# Resonant overvoltage of a GaN switch without avalanche

Dear colleague,

Take your cascode GaN switch as a lossless differential output capacitance $C(V)>0$, in series with an inductance $L$ and a supply $V_d>0$. Nothing clamps the drain, and no avalanche current flows. At $t=0$ the channel current stops instantly, with drain voltage $V=0$ and inductor current $I$. Then

$$L\frac{di}{dt}=V_d-V,\qquad C(V)\frac{dV}{dt}=i .$$

Multiply the first equation by $i$ and integrate to the first peak $V_p$, where $i=0$:

$$\frac{LI^2}{2}=\int_0^{V_p}C(V)\,(V-V_d)\,dV .$$

For constant $C$ this reads $V_p^2-2V_dV_p-LI^2/C=0$. The positive root is

$$V_p=V_d+\sqrt{V_d^2+LI^2/C}.$$

## One scaling variable

The five quantities $V_p,V_d,I,L,C$ contain three independent dimensions (volt, ampere, second), so two dimensionless groups remain:

$$\frac{V_p}{V_d}=1+\sqrt{1+x^2},\qquad x=\frac{I}{V_d}\sqrt{\frac LC}.$$

Expanding the root gives

$$V_p=2V_d+\frac{LI^2}{2CV_d}+\dots\quad(x\ll1),$$

$$V_p=I\sqrt{\frac LC}+V_d+\frac{V_d^2}{2I}\sqrt{\frac CL}+\dots\quad(x\gg1).$$

Even at vanishing current the peak is twice the supply. I place the crossover at $x=1$, where $LI^2=CV_d^2$.

For numbers, take $V_d=$ 400 V and $I=$ 10 A, with assumed model values $L=$ 200 nH and $C=$ 100 pF. The last column varies one parameter and holds the other three.

| Parameter | $V_p-2V_d$ at $x\ll1$ | $V_p$ at $x\gg1$ | Crossover |
|---|---|---|---|
| $I$ | $\propto I^2$ (small $I$) | $\propto I$ (large $I$) | $V_d\sqrt{C/L}=$ 8.94 A |
| $L$ | $\propto L$ (small $L$) | $\propto L^{1/2}$ (large $L$) | $CV_d^2/I^2=$ 160 nH |
| $C$ | $\propto C^{-1}$ (large $C$) | $\propto C^{-1/2}$ (small $C$) | $LI^2/V_d^2=$ 125 pF |
| $V_d$ | $\propto V_d^{-1}$ (large $V_d$) | independent of $V_d$ (small $V_d$) | $I\sqrt{L/C}=$ 447 V |

Here $x=$ 1.12, and the full formula gives $V_p=$ 1000 V. The two expansions, cut after the terms shown, give 1050 V and 1030 V.

Which expansion is the better one at a given current? The plot compares both, cut after the terms shown, with the full formula for constant $C$ as $I$ varies, at fixed $V_d=$ 400 V, $L=$ 200 nH and $C=$ 100 pF. Both overestimate the peak, and they meet at the crossover, $I=$ 8.94 A: below it the expansion for $x\ll1$ is closer, above it the one for $x\gg1$.

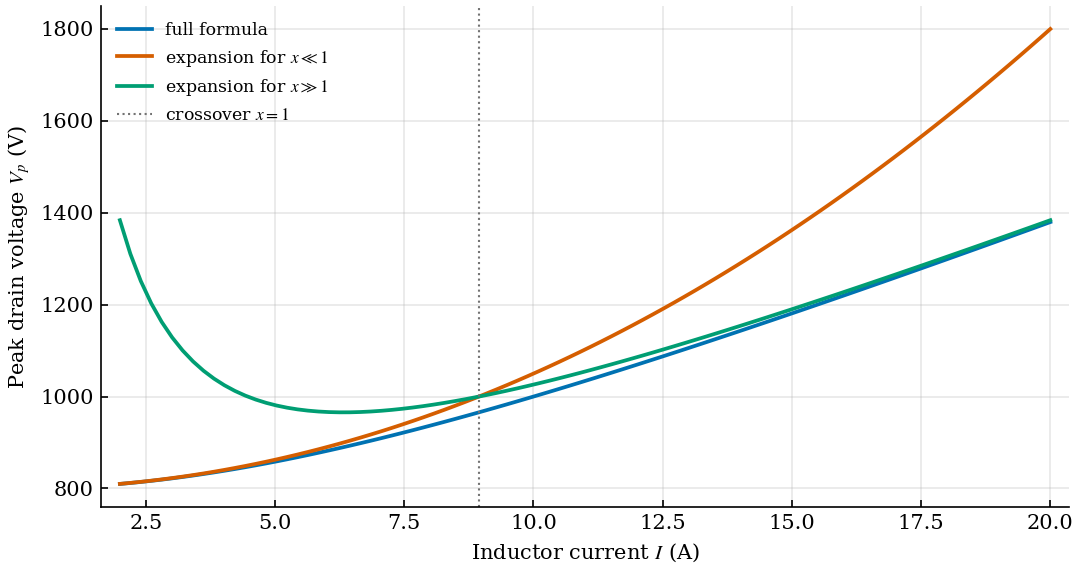

## Extra capacitance at low voltage

Let the capacitance be $C+\Delta C$ below $V_1$ and $C$ above it, with $\Delta C>0$ and $0<V_1<2V_d$. The energy integral becomes

$$V_p=V_d+\sqrt{S^2+A},$$

$$S^2=V_d^2+\frac{LI^2}{C},\qquad A=\frac{\Delta C}{C}V_1(2V_d-V_1).$$

Since $A>0$, this added capacitance raises the peak: the supply delivers $V_d\Delta C\,V_1$ to the extra charge, which stores $\Delta C\,V_1^2/2$. The limits are

$$V_p-V_d=S+\frac{A}{2S}+\dots\quad(A\ll S^2),$$

$$V_p-V_d=\sqrt A+\frac{S^2}{2\sqrt A}+\dots\quad(A\gg S^2).$$

At fixed $\Delta C$, $A$ vanishes linearly as $V_1\to0$ or $V_1\to2V_d$, and is largest at $V_1=V_d$.

With assumed $\Delta C=$ 300 pF and $V_1=$ 100 V, the peak rises to 1150 V. The crossover $A=S^2$ lies at $\Delta C=$ 514 pF.

## Current limit

If the drain must stay at or below a ceiling $V_b$, solving for the current gives

$$I_{\max}=\sqrt{\frac CL\left[V_b(V_b-2V_d)-A\right]},$$

provided the bracket is non-negative. For an assumed $V_b=$ 1200 V, the model permits 15.5 A with constant $C$ and 11.6 A with the low-voltage step.